# The filled-band assumption near a field-driven gap closing

## Model

I take a two-dimensional inverted insulator, a model semiconductor double quantum well, and examine the assumption that its lower band is full and its upper band empty. I use SI units with $e>0$ and leave out disorder and interactions.

A parabolic electron band of mass $m_1$ and a hole band of mass $m_2>m_1$ overlap by $\Delta$. They cross on a circle of area $A_0=2\pi\Delta m_1m_2/[\hbar^2(m_1+m_2)]$ in wave-vector space. A constant, spin-conserving matrix element $\gamma/2$ opens the direct gap $\gamma$. Both bands have the same $g$ factor, so a perpendicular field $B$ splits the spins by $Z=g\mu_BB$.

The hybridisation couples Landau levels of equal index $n$. Measured from the crossing, the levels are $E_\pm(x_n)+\sigma Z/2$ with $\sigma=\pm1$ and

$$E_\pm(x)=\tfrac12\left(\eta x\pm\sqrt{x^2+\gamma^2}\right),\qquad x_n=\hbar\omega_c\left(n+\tfrac12\right)-\Delta .$$

Here $\omega_c=eB(1/m_1+1/m_2)$ and $\eta=(m_2-m_1)/(m_1+m_2)$. Then $\Delta/\hbar\omega_c=F/B$ with $F=\hbar A_0/2\pi e$.

With $s=\sqrt{1-\eta^2}$, the band edges are $E_\pm=\pm\gamma s/2$, reached at $x=\mp x_0$, where $x_0=\gamma\eta/s$. The gap between the spin-split edges,

$$E_g=\gamma s-g\mu_BB,$$

closes at $B_c=\gamma s/g\mu_B$. I take $B<B_c$ and $\Delta\gg\gamma,\,x_0,\,\hbar\omega_c$, and let a reservoir hold the chemical potential at midgap, $\mu=0$.

## Where the assumption enters

With the degeneracy $D=eB/h$ and $\beta=1/k_BT$, the grand potential per area is

$$\Omega=2D\sum_nE_-(x_n)-\frac{D}{\beta}\sum_{n,\sigma}\left[\ln\left(1+e^{-\beta(E_++\sigma Z/2)}\right)+\ln\left(1+e^{\beta(E_-+\sigma Z/2)}\right)\right].$$

Assuming a filled band means deleting the logarithms, which count thermal electrons and holes.

I cut off the first sum smoothly at large $n$, extend the ladder to negative $n$, and discard the non-oscillating background. The added levels pass neither the crossing nor a band edge as $B$ changes. Poisson summation gives

$$\sum_nf(x_n)=\frac1{\hbar\omega_c}\sum_{p=-\infty}^{\infty}(-1)^pe^{2\pi ipF/B}\int f(x)\,e^{i\kappa x}dx,\qquad \kappa=\frac{2\pi p}{\hbar\omega_c}.$$

For $f=E_-$ and $p\ge1$, I integrate by parts twice. Since $E_-''=-\tfrac12\gamma^2(x^2+\gamma^2)^{-3/2}$, the integral is $zK_1(z)/\kappa^2$, where $z=2\pi p\gamma/\hbar\omega_c$ and $K_1$ is a modified Bessel function. Hence

$$\Omega_{\rm osc}=\frac{D\hbar\omega_c}{\pi^2}\sum_{p\ge1}\frac{(-1)^p}{p^2}R_p\cos\frac{2\pi pF}{B},\qquad R_p^{(0)}=zK_1(z).$$

For large $z$, $R_p^{(0)}\simeq\sqrt{\pi z/2}\,e^{-z}$. The sine component of the magnetisation $-\partial\Omega/\partial B$ comes from differentiating the cosine, so it is proportional to $R_p$.

The Zeeman shifts cancel in the filled band. Thus $R_p^{(0)}$ stays smooth as $E_g$ closes, and $z$ reaches $\pi pg\sqrt{m_1m_2}/2m_e$ at $B_c$, with $m_e$ the free-electron mass.

## Dropping the assumption

Every excitation costs at least $E_g/2>0$, so I can expand $\ln(1+u)=\sum_{j\ge1}(-1)^{j+1}u^j/j$. Term $j$ is of order $e^{-j\beta E_g/2}$, and its spin sum gives $2\cosh(j\beta Z/2)$.

Put $b=\beta\gamma/2$. The substitution $x=\gamma\sinh t$, followed by a shift of $t$, gives

$$\int e^{i\kappa x-j\beta E_+(x)}dx=2jb\gamma\,\frac{K_1(w_j)}{w_j},\qquad w_j=\sqrt{j^2b^2+(z+ijb\eta)^2},$$

with $\operatorname{Re}w_j>0$. Because $E_-(x)=-E_+(-x)$, the holes contribute the complex conjugate. Collecting terms,

$$R_p=zK_1(z)+2z^2\sum_{j\ge1}(-1)^j\cosh\frac{j\beta Z}{2}\,\operatorname{Re}\frac{K_1(w_j)}{w_j}.$$

To check this I set $\eta=Z=0$ and let $\gamma\to0$. Then $K_1(w)/w\to1/w^2$, and the series sums to the Lifshitz–Kosevich factor $X/\sinh X$ with $X=4\pi^2pk_BT/\hbar\omega_c$.

The first correction is the $j=1$ term:

$$\boxed{\delta R_p=-2z^2\cosh\frac{\beta Z}{2}\,\operatorname{Re}\frac{K_1(w_1)}{w_1}}$$

Since $w_1^2=(bs+i\eta z/s)^2+z^2/s^2$, its form as $T\to0$ at fixed $B$ is

$$\delta R_p\simeq-2\sqrt\pi\,z^2\left(\frac{k_BT}{\gamma s}\right)^{3/2}e^{-E_g/2k_BT}\cos\frac{\eta z}{s}.$$

The activation factor has replaced $e^{-z}$, and it tends to one as the gap closes. The cosine multiplies $\cos(2\pi pF/B)$ and splits the frequency into $F(1\pm x_0/\Delta)$. These are the frequencies of the two band-edge contours, where the thermal carriers sit.

## Size in the model well

I use the assumed parameters $m_1/m_e$ = 0.1, $m_2/m_e$ = 0.4, $g$ = 10, $\gamma$ = 5 meV and $\Delta$ = 100 meV, so the following numbers belong to the model. They give $F$ = 69.1 T, band-edge frequencies displaced by ±2.59 T, and $B_c$ = 6.91 T.

For the fundamental, $p=1$, at $T$ = 2 K, I find the values below. The last two columns are percentages of $R_1^{(0)}$.

| $B$ (T) | $E_g$ (meV) | $z$ | $R_1^{(0)}$ | First correction (%) | Summed series (%) |
|---|---|---|---|---|---|
| 4 | 1.68 | 5.43 | 0.0137 | 5.2 | 5.2 |
| 5 | 1.11 | 4.34 | 0.0367 | 17.9 | 17.4 |
| 6 | 0.527 | 3.62 | 0.0701 | 49.0 | 43.8 |
| 6.5 | 0.238 | 3.34 | 0.0896 | 79.6 | 63.6 |

The correction is positive at all four fields, so the amplitude exceeds its $T=0$ value. A Lifshitz–Kosevich factor cannot describe this, because $X/\sinh X<1$ for $X>0$.

At 4 T the filled-band result needs a correction of less than a tenth. At 6.5 T, where $E_g<2k_BT$, the terms with $j\ge2$ reduce the first correction, but the thermal carriers still add more than half of the filled-band amplitude. Cooling restores the assumption: at 6 T the first correction falls from 49% at 2 K to 0.12% at 0.5 K.

The amplitude $R_1^{(0)}+\delta R_1$ at 2 K rises increasingly far above the filled-band curve as $B$ approaches $B_c$ = 6.91 T, whereas at 0.5 K it stays close to that curve over the plotted range. The points are the summed series at 2 K for the four tabulated fields in the same model well. They follow the first correction at the lower fields and fall below it as the gap narrows.

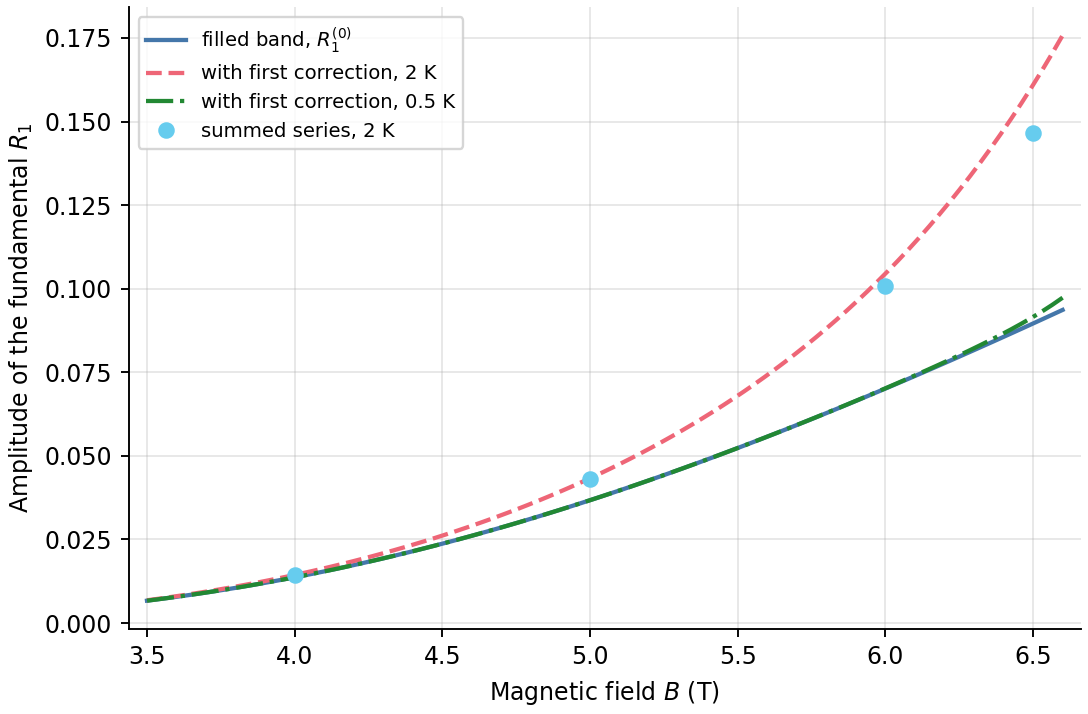

